# Force-to-rebalance gyroscope: a wrong noise estimate and its repair

**Lecturer.** The attempt on your sheet is wrong. It concludes that velocity feedback lowers the rate-referred Brownian noise of a gyroscope, and that conclusion contradicts one of its own lines. State the model first, so that we can find where the argument breaks.

## The model

**Student.** A thin, uniform nickel ring of mass $M$ vibrates in its plane without stretching. Its radial and tangential displacements at the angle $\theta$ are

$$u_r=x\cos2\theta+y\sin2\theta,\qquad u_\theta=-\tfrac12x\sin2\theta+\tfrac12y\cos2\theta,$$

where $x$ is the drive coordinate and $y$ the sense coordinate. Averaging the kinetic energy around the ring gives each mode the mass $m=5M/8$.

The ring turns about its axis at the rate $\Omega$, positive towards increasing $\theta$, and I drop terms in $\Omega^2$ and $\dot\Omega$. The Coriolis force per unit mass has the radial component $2\Omega\dot u_\theta$ and the tangential component $-2\Omega\dot u_r$. Projected onto the sense shape it gives $-M\Omega\dot x$. I write this as $-2mk\Omega\dot x$, which defines the angular gain $k=4/5$. With the drive held at $x=-X\sin\omega t$, the Coriolis force is

$$F_C=K\Omega\cos\omega t,\qquad K=2mk\omega X. \tag{1}$$

**Lecturer.** What do you assume about the sense mode and the loop?

**Student.** The mode is matched, so its natural frequency equals $\omega$. All passive losses, including those of the PZT actuators, are lumped into a viscous coefficient $c=m\omega/Q$ at the temperature $T$. A noiseless pickoff reads $\dot y$. The actuators, taken as massless and linear, apply the force $-F_r$ without delay:

$$m\ddot y+c\dot y+m\omega^2y=F_C+F_{\rm th}-F_r,\qquad F_r=Lc\,\dot y. \tag{2}$$

The rebalance force $F_r$ is the output, and the loop gain $L$ is positive. All spectral densities are one-sided and per hertz. For $k_BT\gg\hbar\omega$, the fluctuation–dissipation theorem gives the thermal force $F_{\rm th}$ the white density

$$S_F=4k_BTc. \tag{3}$$

The data are $\omega/2\pi$ = 10 kHz, $Q$ = 1000 and $L$ = 20. I assume a ring mass of 1.6 mg, a drive amplitude of 5 µm and a temperature of 300 K, so the numbers belong to this model ring. They give $m$ = 1 mg, $c$ = 6.28 × 10⁻⁵ kg/s and $K$ = 5.03 × 10⁻⁷ N per rad/s.

## The wrong attempt

**Student.** My argument has four lines. First I take the open loop and write the thermal force near $\omega$ as $a(t)\cos\omega t+b(t)\sin\omega t$. Each of the two amplitudes has the same variance as the force in that band. A band of width $2B$ around the carrier maps onto the range from zero to $B$, so each amplitude has the density $2S_F$. By (1), the amplitude $a$ imitates a rate $a/K$, whose density is

$$S_\Omega^{\rm open}=\frac{2S_F}{K^2}=\frac{2k_BT}{mk^2\omega X^2Q}. \tag{A1}$$

Second, I close the loop, which raises the total damping to $(1+L)c$. With $\nu$ as the angular frequency, a white force of density $S$ then produces the variance

$$\langle y^2\rangle=\int_0^\infty\frac{S}{m^2(\omega^2-\nu^2)^2+(1+L)^2c^2\nu^2}\,\frac{d\nu}{2\pi}=\frac{S}{4(1+L)c\,m\omega^2}. \tag{4}$$

Inserting (3) gives

$$\langle y^2\rangle=\frac{k_BT}{(1+L)m\omega^2}. \tag{A2}$$

The rms motion drops from 1.02 pm to 0.224 pm. Third, I express this variance as a temperature:

$$T_{\rm eff}=\frac{m\omega^2\langle y^2\rangle}{k_B}=\frac{T}{1+L}, \tag{A3}$$

which is 14.3 K. Fourth, I put the temperature of the cooled mode into (A1):

$$S_\Omega^{\rm wrong}=\frac{2k_BT_{\rm eff}}{mk^2\omega X^2Q}=\frac{S_\Omega^{\rm open}}{1+L}.\qquad\text{(wrong)} \tag{A4}$$

On this argument the noise amplitude density would fall from 2.87 × 10⁻⁶ to 6.26 × 10⁻⁷ (rad/s)/√Hz. The sense mode does move less, so where is the contradiction?

## The symptom

**Lecturer.** Let $L$ grow without limit. Your (A4) then goes to zero, although the damper is still at the temperature $T$ and its force density (3) contains no $L$. We can turn that into a test at finite gain. The Coriolis force and the thermal force enter (2) as a sum, so a rate-referred density $S_\Omega$ stands for a force density $K^2S_\Omega/2$. Which force density does (A4) stand for?

**Student.** It stands for $S_F/(1+L)$.

**Lecturer.** Put that into your integral (4).

**Student.** I get

$$\langle y^2\rangle=\frac{k_BT}{(1+L)^2m\omega^2},$$

or an rms motion of 0.0488 pm. But (A2) gave 0.224 pm for the same ring in the same loop. Could the loop have increased $K$ and so removed the conflict?

**Lecturer.** By (1), $K$ is fixed by the modal mass, the angular gain, the drive frequency and the drive amplitude. The feedback in (2) changes none of them. Your attempt predicts two variances for one coordinate, and they differ by the factor $1+L$. That is the symptom.

## The faulty line

**Student.** Then is the cooling false?

**Lecturer.** The cooling stands. Line (A2) follows from (2) and (3), and (A3) is a definition. The faulty line is (A4). The ratio $T/Q$ in (A1) comes from the product $Tc$ in (3), in which the temperature and the damping belong to the same dissipative element. You paired the closed-loop temperature with the open-loop damping.

If you describe the closed loop as a resonator at $T_{\rm eff}$, you must also give it the closed-loop damping $c_{\rm eff}=(1+L)c$, that is, $Q_{\rm eff}=Q/(1+L)$. Then

$$4k_BT_{\rm eff}\,c_{\rm eff}=4k_BTc,\qquad \frac{T_{\rm eff}}{Q_{\rm eff}}=\frac{T}{Q}. \tag{5}$$

Here the temperature falls to 14.3 K and the quality factor falls to 47.6. The two changes cancel in (A1).

**Student.** That cancellation relies on an effective temperature, which has just misled me. Negative feedback divides a disturbance by $1+L$, and the thermal force is a disturbance. I want to see the result from the equation of motion.

## The mended derivation

**Lecturer.** Take the time dependence $e^{i\nu t}$. The mechanical impedance of the open-loop mode, force divided by velocity, is

$$Z(\nu)=c+im\left(\nu-\frac{\omega^2}{\nu}\right). \tag{6}$$

The gain around the loop is $Lc/Z$, which equals $L$ at $\nu=\omega$. For the Fourier amplitudes, (2) gives

$$\dot y=\frac{F_C+F_{\rm th}}{Z+Lc},\qquad F_r=H\,(F_C+F_{\rm th}),\qquad H(\nu)=\frac{Lc}{Z(\nu)+Lc}. \tag{7}$$

At resonance the velocity caused by the thermal force is indeed divided by $1+L$. The velocity caused by the Coriolis force is divided by the same factor. Now find the output for a constant rate.

**Student.** At $\nu=\omega$ the impedance is $c$, so $H=L/(1+L)$. The signal part of the rebalance force is in phase with $\cos\omega t$ and has the amplitude

$$A=2mk\omega X\Omega\,\frac{L}{1+L}. \tag{8}$$

The scale factor is therefore $K_r=A/\Omega=KL/(1+L)$, or 4.79 × 10⁻⁷ N per rad/s. The actuators balance 95.2 percent of the Coriolis force, and the passive damper takes the rest.

**Lecturer.** Next let the rate vary at an angular frequency $\delta\ll\omega$. The Coriolis force then has sidebands at $\omega\pm\delta$. To first order in $\delta/\omega$, equation (6) gives $Z(\omega\pm\delta)=c\pm2im\delta$. The two sidebands are multiplied by complex conjugate factors, so the in-phase amplitude $A$, recovered by demodulating with $\cos\omega t$, responds to $K\Omega$ through

$$h(\delta)=\frac{Lc}{(1+L)c+2im\delta}=\frac{L}{1+L}\,\frac{1}{1+i\delta/\omega_b}. \tag{9}$$

This is a first-order low-pass filter with the half-power rate bandwidth

$$\omega_b=\frac{(1+L)c}{2m}=(1+L)\,\frac{\omega}{2Q}. \tag{10}$$

Using (9) up to $\omega_b$ requires $1+L\ll2Q$.

**Student.** Here $\omega_b/\omega$ is 0.0105. The bandwidth $\omega_b/2\pi$ grows from 5 Hz, for the open-loop motion, to 105 Hz. And the thermal amplitude $a$ goes through the same filter?

**Lecturer.** It does, because (7) has one transfer function for both forces:

$$A(\delta)=h(\delta)\,\bigl[K\Omega(\delta)+a(\delta)\bigr].$$

The output noise density is $2S_F|h|^2$. To refer it to rate, divide by the squared signal gain $K^2|h|^2$:

$$S_\Omega=\frac{2S_F|h|^2}{K^2|h|^2}=\frac{2k_BT}{mk^2\omega X^2Q}. \tag{11}$$

The loop gain has cancelled at each frequency for which (9) holds. As $L$ grows, $H$ tends to one and the sense mode comes to rest, but the actuators then reproduce the thermal force along with the Coriolis force. The noise appears in the very force that you read.

**Student.** I assumed a noiseless pickoff. If it has noise of its own, does the loop at least reduce that part?

**Lecturer.** Let it read $\dot y+v_n$, with a noise $v_n$ that does not depend on $L$. Solve $Z\dot y=F_C+F_{\rm th}-F_r$ together with $F_r=Lc(\dot y+v_n)$:

$$F_r=H\,\bigl(F_C+F_{\rm th}+Zv_n\bigr). \tag{12}$$

The bracket contains no $L$. The pickoff adds an equivalent force $Zv_n$, and its ratio to the signal is also independent of the loop gain.

## The size of the error

**Student.** Then (A4) is too small by the factor $1+L$ = 21 in power density and by $\sqrt{1+L}$ = 4.58 in amplitude density. My noise figure was 78 percent too low. What does that do to a reading?

**Lecturer.** Take $A/K_r$ as the indicated rate, with the noiseless pickoff again. By (9), its noise is $S_\Omega$ passed through a low-pass filter of unit gain at zero frequency. Its variance is

$$\sigma^2=\int_0^\infty\frac{S_\Omega}{1+\delta^2/\omega_b^2}\,\frac{d\delta}{2\pi}=\frac{S_\Omega\,\omega_b}{4},\qquad \sigma=\frac{1}{2kQX}\sqrt{\frac{(1+L)k_BT}{m}}. \tag{13}$$

The unfiltered reading becomes noisier when you close the loop, because the same density is admitted over a wider band.

**Student.** A colder mode with a noisier reading? That should face the test that my attempt failed: it has to agree with (A2).

**Lecturer.** By (7), a constant rate produces a displacement amplitude per unit rate of

$$\frac{K}{(1+L)c\,\omega}=\frac{2kQX}{(1+L)\,\omega}.$$

The in-phase amplitude of the thermal motion has the variance (A2). Divide its square root by this displacement per unit rate, and you recover (13). The thermal motion falls by $\sqrt{1+L}$ while the signal motion falls by $1+L$, so their ratio rises by $\sqrt{1+L}$.

**Student.** And if I average the reading for a time $\tau$?

**Lecturer.** For $\omega_b\tau\gg1$ we treat the noise as white across the averaging filter. With $f=\delta/2\pi$, the variance of the mean is

$$\sigma_\tau^2=S_\Omega\int_0^\infty\left(\frac{\sin\pi f\tau}{\pi f\tau}\right)^2df=\frac{S_\Omega}{2\tau}. \tag{14}$$

Set a target of $\sigma_\tau$ = 1.0 × 10⁻⁶ rad/s. Equations (10), (11), (13) and (14) then give the table, with (A4) in place of (11) for the wrong column. In each column $\omega_b\tau$ exceeds 100.

| Quantity | Open loop | Closed loop, wrong | Closed loop, mended |
|---|---|---|---|
| Rate bandwidth (Hz) | 5 | 105 | 105 |
| $\sqrt{S_\Omega}$ in (rad/s)/√Hz | 2.87 × 10⁻⁶ | 6.26 × 10⁻⁷ | 2.87 × 10⁻⁶ |
| Unfiltered $\sigma$ (rad/s) | 8.04 × 10⁻⁶ | 8.04 × 10⁻⁶ | 3.69 × 10⁻⁵ |
| Averaging time to the target (s) | 4.12 | 0.196 | 4.12 |

**Student.** So I would have averaged for 0.196 s where 4.12 s is needed, and the scatter of my result would have been 4.58 times the target. If the noise density is unchanged, what has the loop gained?

**Lecturer.** It has gained bandwidth at fixed noise density. To reach 105 Hz by passive damping alone, you would have to lower the quality factor to 47.6. That extra damping would be at the temperature $T$ and would add its own thermal force by (3). Equation (11) would then give 1.32 × 10⁻⁵ (rad/s)/√Hz, which is 4.58 times the closed-loop value. The feedback in (2) supplies the same damping without adding a random force, so the ring reaches 105 Hz and keeps its open-loop Brownian density of 2.87 × 10⁻⁶ (rad/s)/√Hz.

Compare the mended result (11) with your (A4) and with passive damping to the same bandwidth, each plotted as $\sqrt{S_\Omega}$ against $L$ for our ring at $T$ = 300 K and $X$ = 5 µm. With feedback and $Q$ = 1000 the density stays at its open-loop value, whereas lowering the quality factor passively to $Q/(1+L)$ raises it by $\sqrt{1+L}$. Your (A4) falls by that same factor, which is 4.58 at our gain of $L$ = 20.

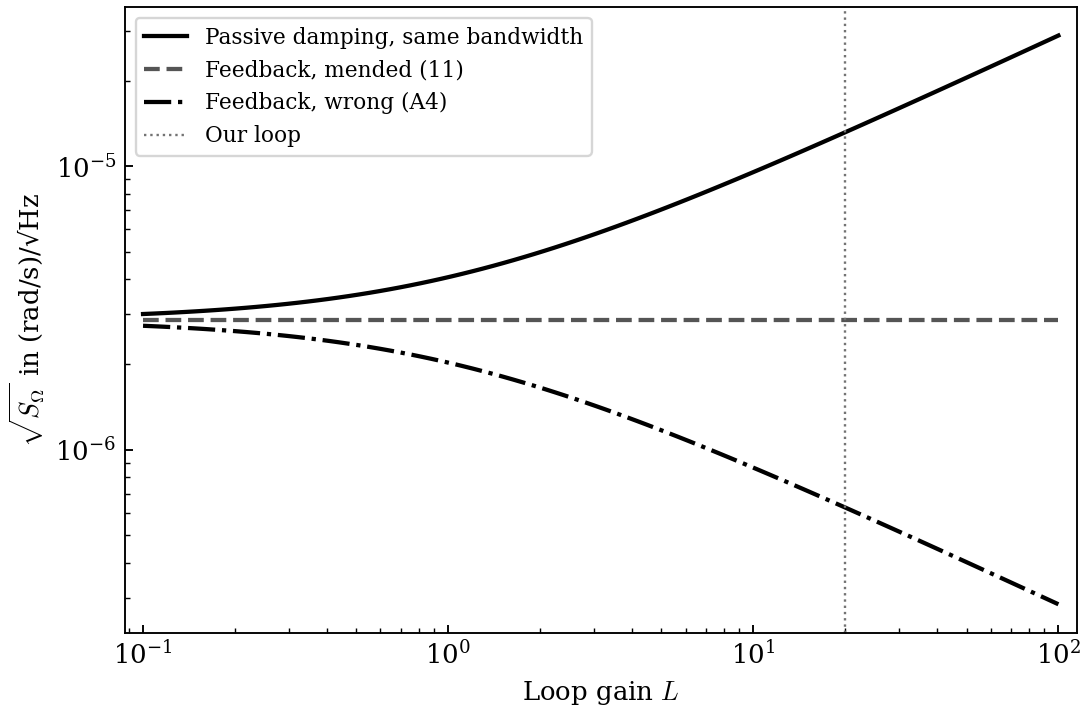

